# Lifetime gain from concentrating metal in fewer precipitates

The quantity I want is the factor by which the minority-carrier lifetime rises when a fixed amount of precipitated metal is held in fewer, larger particles. My system is a model n-type silicon crystal containing cobalt silicide precipitates. Fast and slow cooling enter through the precipitate density alone.

## Premises and conventions

1. The precipitated metal is $Q$ atoms per unit volume of crystal. It sits in $N$ equal spheres per unit volume, each of radius $r$. Each metal atom accounts for a precipitate volume $\Omega$, which includes the silicon bound to it.
2. Excess holes of density $n$ move by diffusion with a constant coefficient $D$. There is no electric field around the precipitates.
3. Holes are generated uniformly at a rate $G$ per unit volume of silicon, and the state is steady. They recombine at the precipitate surfaces and nowhere else.
4. Each precipitate sits at the centre of a spherical cell of volume $1/N$, and no holes cross the outer boundary of the cell. The cell radius $R$ therefore obeys $\tfrac{4\pi}{3}R^3N=1$.
5. At the precipitate surface the inward hole flux per area is $S\,n(r)$, with a capture velocity $S$. Diffusion-limited capture means $S\to\infty$, so that $n(r)=0$.

I define the lifetime by $\tau=\langle n\rangle/G$, where the average runs over the silicon in the cell. I keep $S$ finite at first, because this shows what the diffusion limit leaves out.

## Step 1: the hole profile in one cell

With $\rho$ the distance from the precipitate centre, the steady state obeys

$$\frac{D}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dn}{d\rho}\right)+G=0 .$$

I multiply by $\rho^2$ and integrate from $\rho$ to $R$. The gradient vanishes at $R$, so

$$D\,\frac{dn}{d\rho}=\frac{G}{3}\left(\frac{R^3}{\rho^2}-\rho\right).$$

At $\rho=r$ this flux must equal $S\,n(r)$, which fixes the surface density:

$$n(r)=\frac{G\,(R^3-r^3)}{3r^2S}.$$

A second integration, from $r$ to $\rho$, gives

$$n(\rho)=n(r)+\frac{G}{D}\left[\frac{R^3}{3}\left(\frac1r-\frac1\rho\right)-\frac{\rho^2-r^2}{6}\right].$$

## Step 2: the lifetime of the cell

I set $x=r/R$ and $t=\rho/R$. The bracket becomes $R^2$ times $\tfrac13(1/x-1/t)-\tfrac16(t^2-x^2)$. Its average over the silicon needs the integral

$$\int_x^1 t^2\left[\frac13\left(\frac1x-\frac1t\right)-\frac{t^2-x^2}{6}\right]dt
=\frac{1-x^3}{9x}-\frac{1-x^2}{6}-\frac{1-x^5}{30}+\frac{x^2(1-x^3)}{18}.$$

Multiplying by $3/(1-x^3)$ turns the integral into the average, which I call $f(x)$:

$$f(x)=\frac{1}{3x}+\frac{x^2}{6}-\frac{1}{1-x^3}\left[\frac{1-x^2}{2}+\frac{1-x^5}{10}\right].$$

The surface density $n(r)$ is a constant and passes through the average unchanged. With $R^3=3/(4\pi N)$ the lifetime is

$$\tau=\frac{R^2}{D}f(x)+\frac{1-x^3}{4\pi r^2NS}.$$

The first term is the time set by diffusion to the precipitate. The second is the time set by capture at its surface, and it vanishes for $S\to\infty$.

## Step 3: the dilute, diffusion-limited rate

For small $x$ the last part of $f$ tends to $-3/5$, with a remainder of order $x^2$. Hence

$$3x\,f(x)=1-\frac{9x}{5}+O(x^3).$$

To leading order in $x$, and for $S\to\infty$,

$$\tau=\frac{R^2}{3Dx}=\frac{R^3}{3Dr}=\frac{1}{4\pi DrN},
\qquad\text{so}\qquad \frac1\tau=4\pi DrN .$$

The rate contains the radius to the first power. A larger sphere has more surface, but the gradient that feeds each unit of surface falls as $1/r$.

## Step 4: fix the amount of metal

The total precipitate volume per unit volume of crystal is

$$\frac{4\pi}{3}r^3N=\Omega Q
\qquad\Longrightarrow\qquad
r=\left(\frac{3\Omega Q}{4\pi N}\right)^{1/3}.$$

Inserting this radius in the rate leaves $N\cdot N^{-1/3}=N^{2/3}$:

$$\boxed{\;\frac1\tau=4\pi D\left(\frac{3\Omega Q}{4\pi}\right)^{1/3}N^{2/3}\;}$$

For two states with the same $Q$, $\Omega$ and $D$, the lifetime gain is

$$\frac{\tau_{\rm slow}}{\tau_{\rm fast}}=\left(\frac{N_{\rm fast}}{N_{\rm slow}}\right)^{2/3}.$$

The ratio contains neither $\Omega$, $Q$ nor $D$.

## Step 5: what the dilute limit does to the exponent

Since $\tfrac{4\pi}{3}R^3N=1$, the volume condition also reads $x^3=\Omega Q$. At fixed $Q$ the ratio $x$ is therefore the same for every $N$. Merging precipitates enlarges $r$ and $R$ by the same factor.

This settles the status of the exponent. For $S\to\infty$ the full cell result is $\tau=R^2f(x)/D$, in which $f(x)$ does not change with $N$ and $R^2\propto N^{-2/3}$. The dilute limit simplifies the prefactor, while the exponent $-2/3$ holds in the cell model at any $x$ between 0 and 1.

## Step 6: what a finite capture velocity does

The surface term behaves differently. The total precipitate area $4\pi r^2N$ is proportional to $N^{1/3}$ at fixed $Q$, so this term grows as $N^{-1/3}$. Let $A$ and $B$ be the diffusion and surface terms in the fast-cooled state, and let $p=N_{\rm fast}/N_{\rm slow}>1$. Then

$$\frac{\tau_{\rm slow}}{\tau_{\rm fast}}=\frac{A\,p^{2/3}+B\,p^{1/3}}{A+B}.$$

Both terms are positive, so this is a weighted mean of $p^{2/3}$ and $p^{1/3}$. A finite $S$ lowers the gain below $p^{2/3}$ but cannot bring it down to $p^{1/3}$.

## Step 7: compare with removing metal

The boxed rate varies as $Q^{1/3}$ at fixed $N$. Removing metal by a factor $k$ without changing the number of precipitates thus raises the lifetime by $k^{1/3}$. To match the gain $p^{2/3}$ from concentrating the metal, I need $k^{1/3}=p^{2/3}$, that is $k=p^2$.

## Numerical illustration: cobalt silicide after fast and slow cooling

All inputs here are assumed parameters of the model, so the results are the model's:

- precipitated cobalt, the same in both states: $Q$ = 10¹⁶ cm⁻³
- precipitate volume per cobalt atom: $\Omega$ = 0.04 nm³
- hole diffusion coefficient: $D$ = 10 cm²/s
- precipitate density after fast cooling: $N_{\rm fast}$ = 10⁸ cm⁻³
- precipitate density after slow cooling: $N_{\rm slow}$ = 10⁶ cm⁻³
- capture velocity, for the check with finite $S$: $S$ = 10⁷ cm/s

The radius follows from Step 4 and the diffusion-limited lifetime from the boxed rate. The last row uses the full expression of Step 2.

| Quantity | Fast cooling | Slow cooling |
|---|---|---|
| Cobalt atoms per precipitate, $Q/N$ | 1.00 × 10⁸ | 1.00 × 10¹⁰ |
| Radius $r$ (nm) | 98.5 | 457 |
| Diffusion-limited $\tau$ (µs) | 8.08 | 174 |
| $\tau$ with finite $x$ and $S$ (µs) | 8.79 | 176 |

The density falls by a factor $p$ = 100, and the diffusion-limited lifetime rises by a factor

$$\frac{\tau_{\rm slow}}{\tau_{\rm fast}}=p^{2/3},$$

which is 21.5. By Step 7, the same gain at the fast-cooled precipitate density would require removing cobalt by a factor of 10000.

Two checks use the premises I simplified. The ratio $x=(\Omega Q)^{1/3}$ is 0.00737, and the full $f(x)$ puts the diffusion term 1.33 percent below its dilute value in both states. This correction cancels in the diffusion-limited gain. The finite capture velocity does not cancel: it lowers the gain to 20.0, between the bounds $p^{1/3}$ = 4.64 and $p^{2/3}$ = 21.5 from Step 6.

The precipitate density $N$ is varied in the plot of the lifetime, with $Q$ = 10¹⁶ cm⁻³, $\Omega$ = 0.04 nm³ and $D$ = 10 cm²/s held fixed. The diffusion-limited lifetime from the boxed rate is a straight line of slope $-2/3$ on the logarithmic axes. The full results for $S$ = 10⁷ cm/s and 1 × 10⁶ cm/s rise above this line and fall less steeply towards high $N$, so the gain between the two marked densities is smaller for the lower capture velocity.

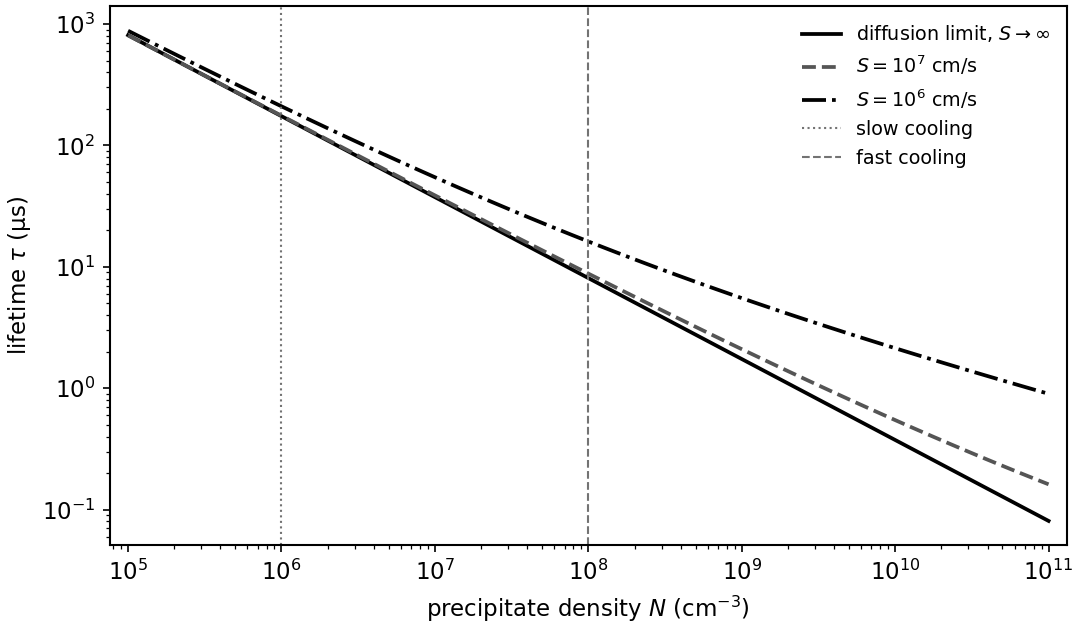

In this model, slow cooling therefore lengthens the diffusion-limited lifetime by a factor of 21.5 without removing any cobalt from the crystal.